# Two downward shifts, only one to keep

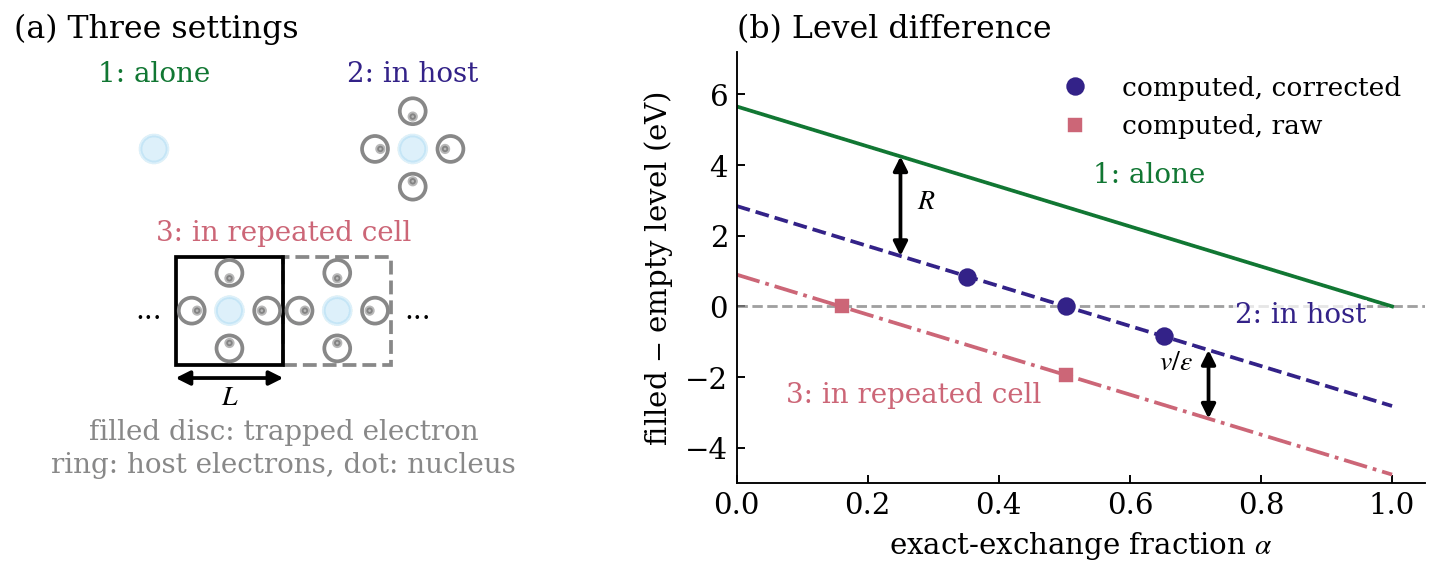

The fresh result is for a model insulator: a mean-field lattice with fixed nuclei and one electron trap, neutral when empty. I want the exact-exchange fraction α at which the trap's filled and empty levels agree. Their difference is the mean curvature of the energy as the electron is added, and the exact energy would be straight.

**Green line.** For an electron alone, the only curvature is the part of its self-repulsion that exchange fails to cancel. Full exchange removes it all, so the line ends at zero. It falls by about 5.7 eV per unit of α, a slope taken from the host calculation.

**Dashed line.** In drawing 2, the rings have moved away from the trapped electron, leaving the nuclei on the near side. This polarization lowers the filled level by $R$. I didn't calculate $R$ separately; it is the drop needed to reach the circles. Compare its arrow with the full height of the green line at α = 0: that ratio is the share of exact exchange the host makes unnecessary.

**Salmon line.** Repeating the cell lowers the line again, and again without tilting it. On the plot, the two arrows look like the same kind of effect. Why do I keep $R$ and remove $v/\epsilon$?

My explanation is that the second drop comes from the repeated charges and the uniform background that neutralizes them. Then its size should follow from the cell edge $L$ = 1.26 nm and the host's electronic dielectric constant $\epsilon$ = 1.671:

$$\frac{v}{\epsilon}=\frac{2.8373\times1.440\ \text{eV nm}}{1.26\ \text{nm}\times1.671}=1.94\ \text{eV}.$$

Divided by the slope, this is a sideways step of 1.94/5.7 = 0.34 in α. Starting from the circle on the zero line and stepping left by that much, I land on the square, which was found by matching the raw levels directly. So the shift stays nearly constant over this range of α.

That still doesn't prove where the shift comes from. Cell size can: $R$ belongs to the trap and its host, so it should settle as the cell grows, while an image term must fade as $1/L$. Going from 216 to 512 sites lengthens the edge from 6 to 8 spacings. At fixed α and $\epsilon$, the raw filled level should rise by

$$1.94\times\left(1-\tfrac{6}{8}\right)=0.49\ \text{eV}.$$

The calculation gives 0.46 eV. The image term accounts for most of the movement, and the corrected level shifts by only −0.03 eV.

So the lower arrow measures my box and the upper one the material. In the 512-site cell, I expect the raw crossing to move about a quarter of the way from the square towards the circle on the zero line, while the dashed crossing stays almost where it is.